# Band bending and carrier suppression by a trap-rich layer

## Premises

- A uniform semiconductor layer of permittivity $\varepsilon$ fills $0<x<t$. A fixed oxide charge $Q>0$ per area lies at $x=0$. The field vanishes in the oxide and at the far side $x=t$.
- The layer is in equilibrium at temperature $T$, with a fixed Fermi level $E_F$. The potential $\psi(x)$ shifts each electron level by $-q\psi$, where $q>0$ is the elementary charge. Neutral material has $\psi=0$. Write $\psi_s=\psi(0)$ and $\psi_t=\psi(t)$.
- The traps have a density of states $g$ per volume and energy, constant in space and along the whole energy axis. Their occupation is the Fermi function $f(E)$.
- Free carriers obey Boltzmann statistics, and the neutral material is intrinsic: $n=n_ie^{y}$ and $p=n_ie^{-y}$, with $y=q\psi/kT$.
- The free charge is left out of Poisson's equation. The last section bounds the resulting error.

## Trap charge

A shift of the levels by $-q\psi$ changes the trapped charge density by

$$\rho=-qg\int_{-\infty}^{\infty}\big[f(E-q\psi)-f(E)\big]\,dE=-q^2g\,\psi. \tag{1}$$

The integral vanishes at $\psi=0$, and its derivative with respect to $q\psi$ is $f(-\infty)-f(\infty)=1$. So (1) holds at any temperature and does not require $q\psi\ll kT$. The traps act as a capacitance $q^2g$ per volume. Define a screening length and a reduced thickness:

$$\lambda=\sqrt{\frac{\varepsilon}{q^2g}},\qquad u=\frac{t}{\lambda}.$$

## One site

Put all traps at one potential. Neutrality gives

$$\psi^{(1)}=\frac{Q}{q^2gt}=\frac{Q\lambda}{\varepsilon}\,\frac1u. \tag{2}$$

One site cannot distinguish $\psi_s$ from $\psi_t$. That takes two.

## Two sites

Place one trap sheet at $x=0$ and one at $x=t$, with charges $-C_a\psi_s$ and $-C_a\psi_t$ per area. Let the electric displacement between them be $C_b(\psi_s-\psi_t)$. Gauss's law at each sheet reads

$$\begin{pmatrix}C_a+C_b&-C_b\\-C_b&C_a+C_b\end{pmatrix}\begin{pmatrix}\psi_s\\ \psi_t\end{pmatrix}=\begin{pmatrix}Q\\0\end{pmatrix}. \tag{3}$$

Define $\theta>0$ by $\cosh\theta=1+C_a/C_b$. The second row gives $\psi_t=\psi_s/\cosh\theta$. The first then becomes $Q=C_b\psi_s\sinh^2\theta/\cosh\theta$, so

$$\psi_s=\frac{Q}{C_b\sinh\theta}\coth\theta,\qquad \psi_t=\frac{\psi_s}{\cosh\theta}. \tag{4}$$

**Lumped values.** Give each sheet half of the traps, $C_a=q^2gt/2$, and take the plate capacitance $C_b=\varepsilon/t$. Then $\cosh\theta=1+u^2/2$ and

$$\psi_s^{(2)}=\frac{Q\lambda}{\varepsilon}\,\frac{4+2u^2}{u\,(4+u^2)}. \tag{5}$$

## The continuous layer is a two-site problem

With (1), Poisson's equation and the boundary conditions are

$$\lambda^2\psi''=\psi,\qquad -\varepsilon\psi'(0)=Q,\qquad \psi'(t)=0.$$

Two basis functions span the solutions of this equation. Choose them so that the coefficients are the end values:

$$\psi(x)=\frac{\psi_s\sinh[(t-x)/\lambda]+\psi_t\sinh(x/\lambda)}{\sinh u}.$$

The boundary conditions become

$$\frac{\varepsilon}{\lambda}\,\frac{\psi_s\cosh u-\psi_t}{\sinh u}=Q,\qquad \frac{\varepsilon}{\lambda}\,\frac{\psi_t\cosh u-\psi_s}{\sinh u}=0.$$

These are the two rows of (3) with the **matched values**

$$C_a=\frac{\varepsilon}{\lambda}\tanh\frac u2,\qquad C_b=\frac{\varepsilon}{\lambda\sinh u}. \tag{6}$$

With them the two-site model gives the end potentials of the layer exactly, at any thickness. Here $\theta=u$ and $C_b\sinh\theta=\varepsilon/\lambda$, so (4) becomes the general statement:

$$\boxed{\psi_s=\frac{Q\lambda}{\varepsilon}\coth\frac t\lambda},\qquad \psi(x)=\psi_s\,\frac{\cosh[(t-x)/\lambda]}{\cosh u}. \tag{7}$$

Since $C_a=q^2g\,\lambda\tanh(u/2)$, each matched site holds the traps of a depth $\lambda\tanh(u/2)$. This depth tends to $t/2$ in a thin layer and to $\lambda$ in a thick one. The lumped model uses $t/2$ at all thicknesses. In units of $Q\lambda/\varepsilon$, the surface bending has these limits:

| Model | $u\to0$ | $u\to\infty$ |
|---|---|---|
| One site, (2) | $1/u$ | $1/u$ |
| Two lumped sites, (5) | $1/u+u/4+\dots$ | $2/u$ |
| Two matched sites or layer, (7) | $1/u+u/3+\dots$ | $1$ |

**Loss of traps.** Divide $g$ by $m>1$. Then $\lambda$ grows by $\sqrt m$ and $\coth u$ grows too, so $\psi_s$ rises by more than $\sqrt m$. Also $\psi_s=\psi^{(1)}\,u\coth u$, and $u\coth u$ falls as $u$ falls. So $\psi_s$ rises by less than $m$.

## Free carriers

The potential (7) decreases with depth. The electron density therefore peaks at the surface, where

$$\frac{n_s}{n_i}=\exp\frac{q\psi_s}{kT}. \tag{8}$$

At fixed $Q$, $\varepsilon$, $g$ and $t$, the bending is independent of temperature, and $T$ enters this ratio through $kT$.

Take one constant mobility $\mu$ for both carriers, the same with and without traps. A small in-plane radio-frequency field of amplitude $\mathcal E$, uniform across the layer, dissipates a mean power $q\mu S\mathcal E^2/2$ per area, with

$$S=\int_0^t(n+p)\,dx=2n_i\int_0^t\cosh y\,dx. \tag{9}$$

**Reference without traps.** For $g=0$ the free carriers screen $Q$, and $\varepsilon\psi''=q(n-p)$. One integration gives $\int_0^t(n-p)\,dx=Q/q$, hence $S>Q/q$. Multiplying by $\psi'$ before integrating gives

$$(n+p)_{x=0}-(n+p)_{x=t}=\frac{Q^2}{2\varepsilon kT}.$$

Since $n+p\ge2n_i$ and $p(0)<n_i$, the trap-free layer has $n_s>Q^2/(2\varepsilon kT)$.

## Numbers

Take a model polysilicon layer with $t$ = 100 nm and $Q/q$ = 10¹¹ cm⁻² at 125 °C, where $kT$ = 34.3 meV. Assume a relative permittivity of 12 and $n_i$ = 5 × 10¹² cm⁻³. Represent annealing by an assumed drop of $g$ from 10¹⁸ to 10¹⁷ cm⁻³ eV⁻¹ at unchanged $Q$. The results belong to this model.

| Quantity | Before annealing | After annealing |
|---|---|---|
| $\lambda$ (nm) | 25.8 | 81.4 |
| $u$ | 3.88 | 1.23 |
| Matched $C_a$ (nF/cm²) | 396 | 71.4 |
| Matched $C_b$ (nF/cm²) | 17.0 | 83.6 |
| $\psi^{(1)}$, one site (mV) | 10 | 100 |
| $\psi_s^{(2)}$, two lumped sites (mV) | 17.9 | 127 |
| $\psi_s$, two matched sites or layer (mV) | 38.9 | 146 |
| $\psi_t$ (mV) | 1.60 | 78.7 |
| $n_s/n_i$ | 3.10 | 70.2 |
| $S$ (cm⁻²) | 1.09 × 10⁸ | 1.11 × 10⁹ |

- The lumped pair gives a fraction 0.461 of the bending before annealing and 0.873 after. It comes closer in the case with the smaller $u$.
- Annealing raises $\psi_s$ by a factor of 3.75, between $\sqrt m$ = 3.16 and $m$ = 10. It raises $n_s$ by a factor of 22.6 and the dissipation by a factor of 10.2.
- After annealing, $n_s$ = 3.51 × 10¹⁴ cm⁻³. The lower bound for the trap-free layer is 2.20 × 10¹⁶ cm⁻³.
- The dissipation relative to the trap-free layer is below $qS/Q$. This bound is 0.109 % before annealing and 1.11 % after.

**Trap density required.** By (7) and (8), $n_s/n_i\le M$ holds for $u\ge u_*$, where

$$\frac{\coth u_*}{u_*}=\frac{\varepsilon kT\ln M}{qQt}.$$

For $M$ = 10, the root is $u_*$ = 1.98. The layer then needs $g\ge\varepsilon u_*^2/(qt)^2$ = 2.61 × 10¹⁷ cm⁻³ eV⁻¹. The model meets this before annealing and misses it after.

The surface bending of the layer falls only as $g^{-1/2}$ at high trap density, while the one-site and lumped values fall as $1/g$. The plot follows all three upward in $g$ from the annealed value, at $t$ = 100 nm and $Q/q$ = 10¹¹ cm⁻², with a horizontal line at the 79.0 mV that gives $n_s/n_i$ = 10 at 125 °C. The layer crosses this line at 2.61 × 10¹⁷ cm⁻³ eV⁻¹; the two simpler models cross it sooner and so underestimate the trap density required.

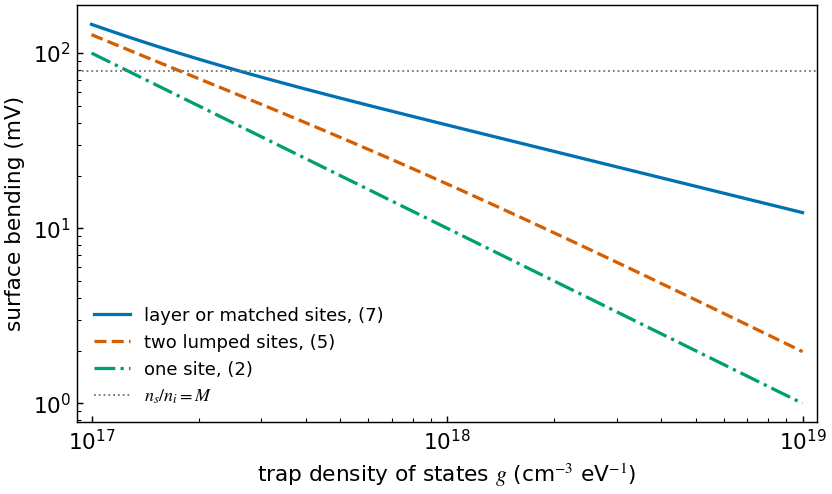

## Error from the omitted free charge

Restoring the free charge $-2qn_i\sinh y$ gives

$$\lambda^2\psi''=(1+\eta)\,\psi,\qquad \eta=\frac{2n_i}{g\,kT}\,\frac{\sinh y}{y}>0.$$

By the maximum principle, with the same boundary conditions, $\psi$ stays positive and a larger coefficient $1+\eta$ lowers it at each point. So (7), and with it the tabulated $n_s/n_i$ and $S$, are upper bounds.

Since $\sinh y/y$ increases with $y$, $\eta$ is at most the value $\eta_s$ computed from the $\psi_s$ of (7). The full surface bending therefore lies between the values of (7) for $g(1+\eta_s)$ and for $g$. By the result on loss of traps with $m=1+\eta_s$, these values differ by a factor less than $1+\eta_s$. Thus (7) overestimates the surface bending by less than $\eta_s\psi_s$, and (8) overestimates $n_s$ by a factor less than $\exp(\eta_s\,q\psi_s/kT)$.

Before annealing, $\eta_s$ = 3.6 × 10⁻⁴. After annealing, $\eta_s$ = 0.024, and the full surface bending lies between 143.4 and 145.8 mV.